**The result and its conventions.** A rigid planar wall of number density $\rho_w$ fills $z<0$. A liquid film of density $\rho_l$ separates it from vapour of density $\rho_v$. Both densities are held fixed, and $\Delta\rho=\rho_l-\rho_v$. Beyond a repulsive core, the fluid–fluid and wall–fluid pair potentials are $-C_{ff}/r^6$ and $-C_{wf}/r^6$. The undersaturation $\delta\mu=\mu_{\rm sat}-\mu\ge0$ is kept to first order. The sharp-kink approximation takes the density to be a flat step at $z=l$. The grand potential per area, less the wall–liquid tension and the liquid–vapour tension $\gamma$, is then

$$W(l)=\Delta\rho\,\delta\mu\,l+\frac{a}{l^2}+\frac{b}{l^3},\qquad a=\frac{\pi}{12}\Delta\rho\,(\rho_wC_{wf}-\rho_lC_{ff}).\tag{1}$$

Let $l_0$ be the position of its minimum, and define the parallel correlation length by $\xi_\parallel=(\gamma/W'')^{1/2}$. For complete wetting ($a>0$, $\delta\mu\to0$, the $b$ term dropped),

$$l_0=\left(\frac{2a}{\Delta\rho\,\delta\mu}\right)^{1/3},\qquad \xi_\parallel=l_0^2\sqrt{\frac{\gamma}{6a}}\propto\delta\mu^{-2/3}.\tag{2}$$

For critical wetting, $\delta\mu=0$, $b>0$ and $a\propto-t$, with $t=(T_w-T)/T_w>0$ the reduced distance from the wetting temperature. Young's equation reads $\gamma(1-\cos\theta)=-W(l_0)$, so

$$l_0=\frac{3b}{2|a|},\qquad 1-\cos\theta=\frac{|a|}{3\gamma l_0^2}\propto t^3,\qquad \xi_\parallel=l_0^2\sqrt{\frac{\gamma}{2|a|}}\propto t^{-5/2}.\tag{3}$$

The assumption to be dropped is that the step is flat.

**Where flatness enters.** Start from a wall under unlimited liquid, and remove the density $\Delta\rho$ everywhere above a surface $z=h(\mathbf R)$, where $\mathbf R=(x,y)$. Take a functional with local repulsion and mean-field attraction. The cost is that of creating the same vapour region in bulk liquid, minus $\Delta\rho\int U\,d^3r$ over that region. Here $U(z)$ is the potential of the wall minus that of the liquid half-space it replaces.

Integrating $r^{-6}$ over a plane at distance $z$ gives $\pi/2z^4$, and integrating over a half-space gives $\pi/6z^3$. Hence

$$U(z)=-\frac{\pi}{6z^3}(\rho_wC_{wf}-\rho_lC_{ff})-\frac{3b}{\Delta\rho\,z^4},$$

where the last term represents a sheet of extra attraction at $z=0$ and defines $b$. Because $U$ depends on $z$ alone, each column of vapour contributes separately:

$$-\Delta\rho\int_h^\infty U\,dz=\frac{a}{h^2}+\frac{b}{h^3}.$$

Flatness has not been used so far. Assume small slopes, and a tension $\gamma$ that holds for all wavenumbers up to a cutoff $\Lambda$, with no modes beyond it. The cost of a shape is then

$$H[h]=\int d^2R\left[\frac{\gamma}{2}(\nabla h)^2+W(h)\right].\tag{4}$$

The flat step $h=l_0$ minimises (4). The sharp kink thus enters when the Boltzmann sum over shapes is replaced by its largest term.

**What the thickness means for a rough surface.** Write $h=l+u(\mathbf R)$, with $u$ of zero spatial mean. The adsorbed amount per area is then $\Delta\rho\,l$, so $l$ locates the Gibbs dividing surface. The term $W'(l)\,u$ integrates to zero, and roughness first acts through $u^2$. Had the mean height been called $l+d$, the expansion of $a/(l+d)^2$ would have changed $b$ by $-2ad$ with no change in the physics.

**The width that the kink omits.** Expand (4) to second order in $u$, for $W''(l)>0$. A mode of wavenumber $q$ has stiffness $\gamma q^2+W''$, and classical equipartition gives the variance

$$\sigma^2=\langle u^2\rangle=\frac{k_BT}{2\pi}\int_0^\Lambda\frac{q\,dq}{\gamma q^2+W''}=s^2\ln(1+Y),\tag{5}$$

$$s^2=\frac{k_BT}{4\pi\gamma},\qquad Y=\Lambda^2\xi_\parallel^2 .$$

The laterally averaged density is a step smeared over the width $\sigma$. An extra factor $q^2$ in the integral shows that $\langle(\nabla u)^2\rangle<s^2\Lambda^2$. The premises of the expansion are therefore $\sigma\ll l$ and $s^2\Lambda^2\ll1$.

**The first correction to the binding potential.** Each Gaussian mode contributes $\tfrac12k_BT$ times the logarithm of its stiffness to the free energy. The contribution of the free interface, with $W''=0$, is counted in $\gamma$. What remains is

$$\Delta W=\frac{k_BT}{4\pi}\int_0^\Lambda q\ln\left(1+\frac{W''}{\gamma q^2}\right)dq=\frac{s^2W''}{2}\left[\ln(1+Y)+Y\ln\left(1+\frac1Y\right)\right].\tag{6}$$

For $Y\gg1$ this tends to $\tfrac12W''(\sigma^2+s^2)$. The first part is $W$ averaged over the smeared step, less $W(l)$. The second part, equal to $k_BT/8\pi\xi_\parallel^2$, is the free energy spent in restraining the waves, and averaging $W$ would miss it.

For $a>0$ and large $l$, $W''\simeq6a/l^4$, so

$$\Delta W\simeq\frac{3as^2}{l^4}\left[1+\ln\frac{\gamma\Lambda^2l^4}{6a}\right].\tag{7}$$

The correction falls off as $l^{-4}\ln l$ and leaves the coefficients $a$ and $b$ unchanged. Rescaling $\Lambda$ in (7) is equivalent to adding a plain $l^{-4}$ term to (1). The coefficient of $l^{-4}\ln l$, which is $12as^2$, does not depend on the cutoff.

**The corrected growth laws.** Differentiating the integral in (6) and comparing with (5) gives $d\Delta W/dl=\tfrac12\sigma^2W'''$. The equilibrium condition and the first-order shift of the thickness are

$$W'+\tfrac12\sigma^2W'''=0,\qquad \delta l=-\frac{\sigma^2W'''}{2W''}\bigg|_{l_0}.$$

For complete wetting, $W'''=-24a/l^5$, so

$$\Delta\rho\,\delta\mu=\frac{2a}{l^3}\left(1+\frac{6\sigma^2}{l^2}\right),\qquad l=l_0\left(1+\frac{2\sigma^2}{l_0^2}\right).\tag{8}$$

The film thickens because the repulsion $2a/h^3$ is convex: it gains more in the troughs than it loses on the crests.

For critical wetting, $W''=2|a|/l_0^4$ and $W'''=-16|a|/l_0^5$ at the minimum. To first order the minimum value changes by $\Delta W(l_0)$. For $Y\gg1$,

$$l=l_0\left(1+\frac{4\sigma^2}{l_0^2}\right),\qquad 1-\cos\theta=\frac{|a|}{3\gamma l_0^2}\left[1-\frac{3(\sigma^2+s^2)}{l_0^2}\right].\tag{9}$$

**Why the exponents survive.** By (5), $\sigma^2$ diverges at either transition, but as $\ln\xi_\parallel$, while $l_0^2$ diverges as a power. The relative corrections in (8) and (9) vanish as $\delta\mu^{2/3}\ln(1/\delta\mu)$ and $t^2\ln(1/t)$. The premise $\sigma\ll l$ is thus met increasingly well as the transition is approached, and the first correction leaves the exponents in (2) and (3) unchanged.

**Its size for hydrogen on gold.** Take a model of a liquid hydrogen film on a gold surface at $T=$ 14 K. The following parameters are assumed, and the results are the model's:

- Fluid: $\rho_l=$ 23 nm⁻³, $\rho_v=0$, $C_{ff}=$ 7 eV Å⁶.
- Wall: $\rho_w=$ 60 nm⁻³, $C_{wf}=$ 25 eV Å⁶, $b=0$.
- Interface: $\gamma=$ 0.003 J/m², $\Lambda=$ 3 nm⁻¹.

These give $a=$ 8.06 meV, which is positive, so wetting is complete. The thermal length is $s=$ 0.0716 nm, and the mean square slope is below 0.046. Equations (2), (5) and (8) yield:

| $l_0$ (nm) | $\delta\mu/k_B$ (K) | $\xi_\parallel$ (nm) | $\sigma$ (nm) | $\delta l/l_0$ (%) |
|---|---|---|---|---|
| 2 | 1.02 | 2.49 | 0.144 | 1.04 |
| 5 | 0.0651 | 15.6 | 0.199 | 0.315 |
| 10 | 0.00814 | 62.2 | 0.232 | 0.107 |
| 20 | 0.00102 | 249 | 0.260 | 0.0339 |

In every row the width exceeds a third of the molecular spacing $\rho_l^{-1/3}=$ 0.352 nm, yet the shift $\delta l$ is less than a tenth of that spacing.

For the thinnest film, minimising $W+\Delta W$ numerically gives a thickening of 1.01 %. Doubling $\Lambda$ raises the tabulated value to 1.39 %. By (8), a value of $a$ inferred from (2) at a thickness of 2 nm would be too large by 3.1 %.

The relative thickening falls steadily as the film grows, from 1.04 % at $l_0=$ 2 nm to 0.0339 % at 20 nm, because $\sigma^2$ rises only logarithmically while $l_0^2$ rises as a power. In the plot, drawn for the hydrogen film at $T=$ 14 K with $\Lambda=$ 3 nm⁻¹, the first-order result (8) is barely distinguishable from the numerical minimum of $W+\Delta W$. Doubling $\Lambda$ lifts the curve but leaves its downward trend intact.

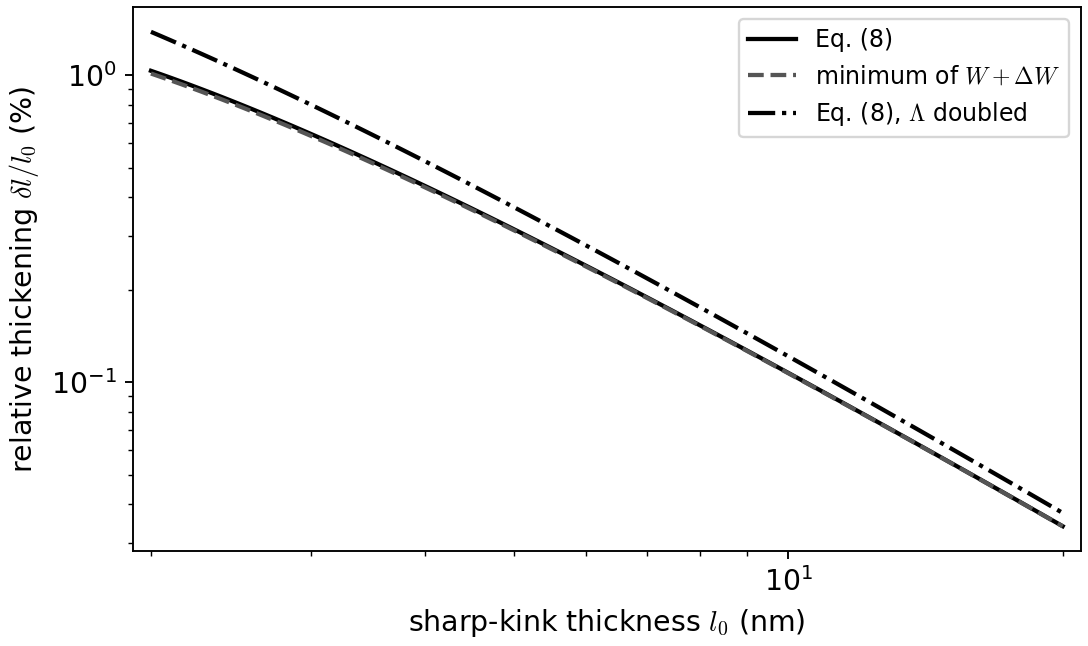

**Equipartition at this temperature.** For an inviscid, incompressible film of molecules of mass $m$, the modes have frequencies given by $\omega^2=(\gamma q^2+W'')\,q\tanh(ql)/m\rho_l$. Quantising a mode multiplies its variance by $X\coth X$, where $X=\hbar\omega/2k_BT$. Inserting this factor in (5), with $X\coth X\le1+X^2/3$ and $\tanh(ql)\le1$, bounds the added variance:

$$\delta\sigma^2\le\frac{\hbar^2\Lambda^3}{72\pi\,m\rho_lk_BT}.$$

With $m=$ 2 amu, the bound is 0.43 % of $\sigma^2$ for the thinnest film, and a smaller fraction for the thicker ones.